# Why pinning outlives the gap states

## Problem

A monolayer of MoS$_2$ touches a contact. The electron barrier $\phi$ is the height of its conduction-band edge above the Fermi level, before hybridization shifts that edge. Without charge transfer it would be $\phi_0$. Excess electrons $N$ on the layer raise $\phi$, and the black lines in panel (b) give the $N$ required for each rise. The coloured curves give the $N$ that each contact supplies. The barrier settles where the two meet.

The data come from a model with two simple bands and illustrative contact parameters, not fitted to a real semimetal. Coupling strength is the same throughout. Both the "semimetal" and the "narrow dip" contact have only 5% of the metal's density of states at the Fermi level; their dips have half-widths of 0.5 and 0.03 eV.

Pinning means that $\phi$ follows $\phi_0$ only partly. **Why does it survive in the narrow-dip contact, where the gap states at the Fermi level have almost vanished?**

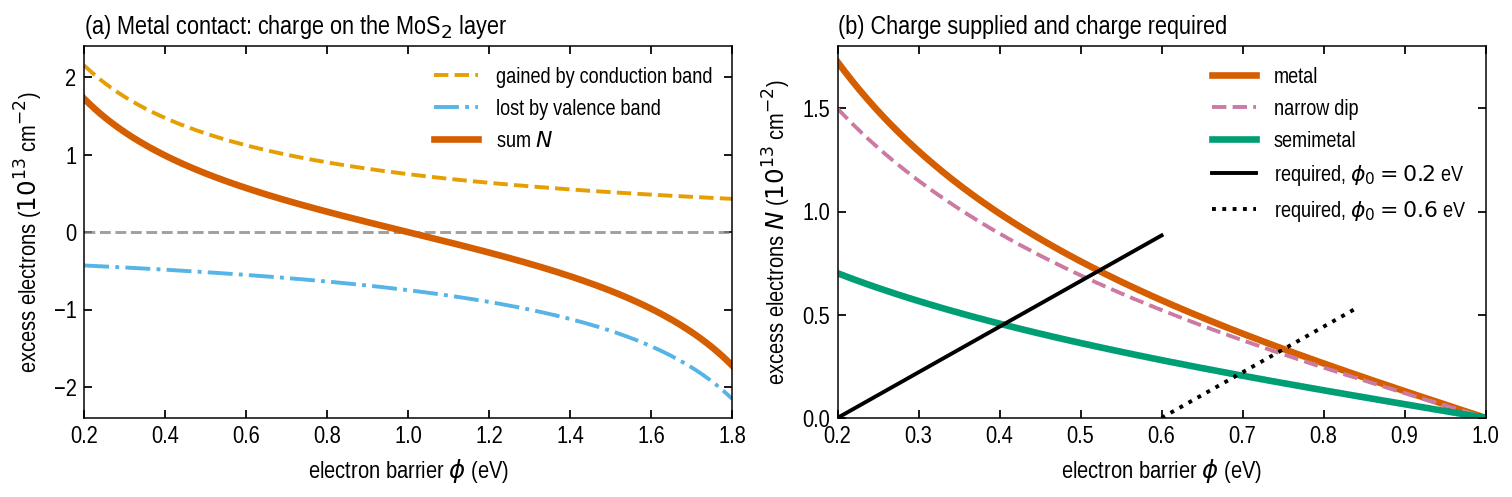

## Solution

**1. Find where the barrier is being pulled.** In panel (a), the solid curve crosses zero where the conduction band gains as many electrons as the valence band loses. Both exchanges continue there; only their sum vanishes. Every barrier in panel (b) is displaced from its $\phi_0$ towards this point.

**2. Measure the pinning.** Moving from the solid to the dotted black line raises $\phi_0$ by 0.40 eV. On the metal curve, the crossing moves from about 0.52 to 0.75 eV, so

$$\frac{\Delta\phi}{\Delta\phi_0}\approx\frac{0.23}{0.40}\approx0.6,$$

where 1 would mean no pinning and 0 complete pinning. Repeat this on the other two curves. One dip clearly loosens the barrier; the other hardly does.

**3. Compare the slopes.** What resists a change in $\phi$ is the steepness of the supply curve. Between 0.4 and 0.6 eV, the metal's $N$ falls by about 0.42 units and the semimetal's by about 0.18. The ratio is 0.43, far above the 5% left at the Fermi level. The pink curve stays nearly as steep as the metal's.

**4. Locate the states responsible.** Filled contact states leak into the empty conduction band even from deep below the Fermi level. For one wide band and a flat contact density, states within an energy $X$ of the Fermi level provide a fraction $X/(\phi+X)$ of the response. At $\phi=0.5$ eV:

- $X=0.03$ eV gives $0.03/0.53\approx6\%$.
- $X=0.5$ eV gives $0.5/1.0=50\%$.

The dips have smooth flanks, so these are estimates of scale, not exact losses.

**Answer.** Pinning survives because most of the responding states lie outside the narrow dip. To weaken it substantially, a dip must be about as wide as the barrier is high.